**Student:** My three-transistor pixel has a junction nonlinearity of 8 percent: at 20000 electrons its output lies that far below the straight line through the origin. If I divide variance by mean there, the conversion gain should come out 8 percent low as well.

**Lecturer:** To first order it comes out three times as far off. Let $S$ be the drop of the output from its reset level, counted positive, and $N$ the number of collected electrons. The model is

$$S = gN(1-aN),\qquad a>0,$$

where $g$ is the gain at vanishing signal, assumed to be 0.03 mV per electron. Over repeated exposures at fixed light, $N$ is Poisson distributed with mean $\mu$. Each exposure starts from the same reset level, and shot noise is the sole noise. Write $x=a\mu$, with $x<1/2$ so that the response still rises at $\mu$. Your pixel has $x=$ 8 percent at $\mu=$ 20000. The estimate is $K=\mathrm{Var}(S)/\langle S\rangle$, and its bias is $K/g-1$.

**Student:** Noise is a small wiggle about the mean, so it sees the local slope, $g(1-2x)$. Why isn't the bias $-2x$?

**Lecturer:** Because the slope enters the variance squared, while the mean follows the chord from the origin, $g(1-x)$. So $K$ is slope squared over chord. Squaring the slope costs $4x$; dividing by a mean that is itself low gives back $x$. That leaves $-3x$.

**Student:** "Small wiggle" is doing a lot of work there. Can you avoid it?

**Lecturer:** Yes, with the Poisson moments up to $\langle N^4\rangle$:

$$\langle S\rangle = g\mu\,(1-a\mu-a),$$
$$\mathrm{Var}(S)=g^2\mu\left[(1-2a\mu)^2-2a+6a^2\mu+a^2\right].$$

Put $a=x/\mu$ and let $\mu$ grow at fixed $x$. The terms beyond slope and chord vanish, leaving

$$\frac{K}{g}=\frac{(1-2x)^2}{1-x}=1-3x+\frac{x^2}{1-x}.$$

For your pixel the first-order value is $K/g=$ 0.760, and the full fraction gives 0.767. The complete moments at $\mu=$ 20000 agree with that fraction to within one part in ten thousand.

Now the question. Starting from your pixel each time, make one change:

1. Halve the light.
2. Connect a voltage-independent capacitor in parallel with the junction, equal to the junction's capacitance at reset.
3. Keep the pixel and the light, but replace the ratio by the local slope of variance against mean.

Which way does the estimated gain move, and by how much?

### Change 1: half the light

**Student:** Nothing moves. Half the electrons give half the variance and half the mean.

**Lecturer:** That cancellation needs a straight response. With less charge, the operating point sits closer to the origin, where slope and chord both approach $g$. The estimate must therefore rise. Since the first-order bias is proportional to $\mu$, it must halve.

**Student:** Then $x$ becomes 4.0 percent, and $K/g$ goes from 0.760 to 0.880.

**Lecturer:** Yes. The pixel's $g$ has stayed the same; the estimate has moved towards it.

### Change 2: a parallel capacitor

**Student:** Doubling the capacitance halves the voltage swing. So the bias halves, and the estimate rises again.

**Lecturer:** Two effects reduce the bias. The smaller swing changes the junction capacitance less, and that change is now a smaller share of the total capacitance. Each contributes a factor of two, so the bias falls to a quarter. But $g$ itself halves, which pulls the estimate in volts per electron down.

**Student:** I'd like to see that quarter.

**Lecturer:** Let $v$ be the voltage drop of the node, and take the follower as linear with unit gain, so $S=v$. As $v$ grows, the reverse bias falls and the junction capacitance rises. To first order it is $C_0+C_1v$, with $C_1>0$. With $e$ the elementary charge, the collected charge is

$$eN=\int_0^v (C_0+C_1v')\,dv'=C_0v+\tfrac12C_1v^2.$$

Solving for $v$ through second order in $N$,

$$v=\frac{eN}{C_0}-\frac{C_1(eN)^2}{2C_0^3},\qquad g=\frac{e}{C_0},\qquad a=\frac{eC_1}{2C_0^2}.$$

The added capacitor turns $C_0$ into $2C_0$ and leaves $C_1$ alone. Hence $g\to g/2$ and $a\to a/4$.

**Student:** So at the same light $x$ is 2.0 percent. Relative to the new gain, the first-order estimate is 0.940. Relative to the old one, it is 0.470, below the 0.760 I started from.

**Lecturer:** Right: a smaller bias and a lower estimate, both from one capacitor.

**Student:** And if I then double the light to recover the linear swing $g\mu$?

**Lecturer:** That is a second change, and it doubles $x$ to 4.0 percent. The capacitance changes as much as it did originally, but within twice the total. The bias is then half the original one, which is the answer you first gave.

### Change 3: slope instead of ratio

**Student:** This one must help. A slope compares neighbouring points, so it ignores the error accumulated since the origin.

**Lecturer:** Consider the curve of variance against mean. Its ratio to the mean is already falling as the signal grows. The tangent contains that ratio plus a negative term for its fall. So the tangent is lower still, and the estimate drops.

**Student:** By how much?

**Lecturer:** To first order the curve is $\mathrm{Var}(S)=g\langle S\rangle-3a\langle S\rangle^2$. Differentiating the quadratic term doubles its relative weight, so the bias becomes $-6x$. In the same large-$\mu$ limit as before, the result holds beyond first order:

$$\frac{d\,\mathrm{Var}(S)}{d\langle S\rangle}
=\frac{g^2(1-2x)(1-6x)}{g(1-2x)}=g(1-6x).$$

Numerator and denominator are the derivatives with respect to $\mu$ of $g^2\mu(1-2a\mu)^2$ and $g\mu(1-a\mu)$.

**Student:** That takes me from 0.760 to 0.520 of the true $g$. My cure doubled the first-order bias.

**Lecturer:** Here are all the cases, with the quadratic response applied to each in the large-$\mu$ limit. The second column is relative to the gain $g$ of the pixel in that row.

| Case | Estimate / own $g$ | Estimate (mV per electron) |
|---|---|---|
| Original pixel, ratio | 0.767 | 0.0230 |
| Half the light | 0.882 | 0.0265 |
| Parallel capacitor, same light | 0.940 | 0.0141 |
| Parallel capacitor, double light | 0.882 | 0.0132 |
| Original pixel, local slope | 0.520 | 0.0156 |

**Student:** So I should ask two things of any change: what it does to $g$, and what it does to $a\mu$.

**Lecturer:** And a third: which estimator you apply. For the ratio, the first-order bias is $-3a\mu$; for the local slope, it is $-6a\mu$.

The estimated gain is plotted below against $\mu$ in the large-$\mu$ limit, with the original pixel held at $g=$ 0.03 mV per electron and $x=$ 8 percent at $\mu=$ 20000. Halving the light moves you left and up along the ratio curve, while the parallel capacitor puts you on a flatter curve that starts from half the gain. The local slope starts from the same $g$ as the original ratio but falls away from it twice as steeply at first.

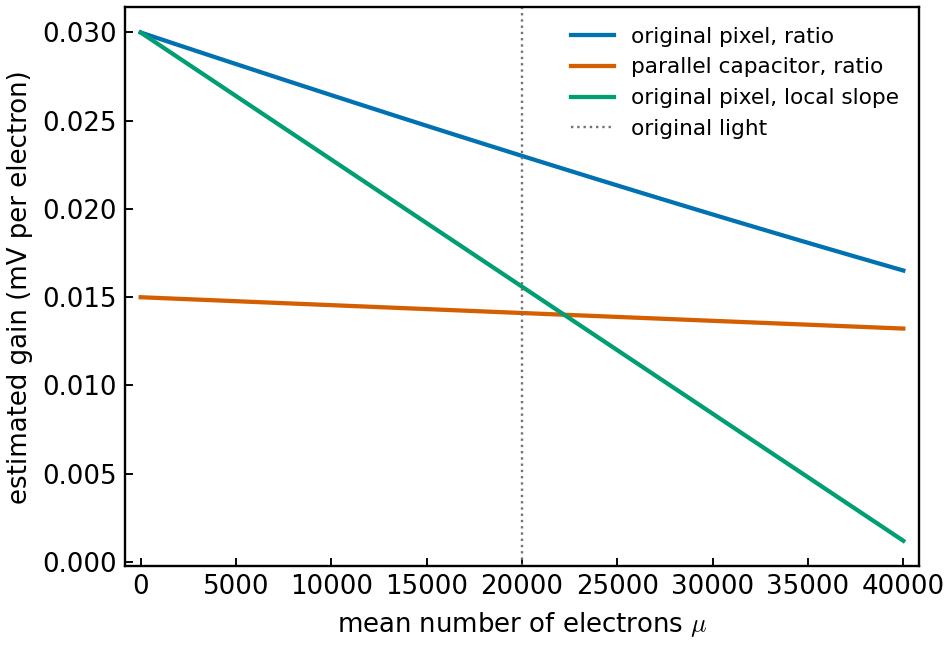

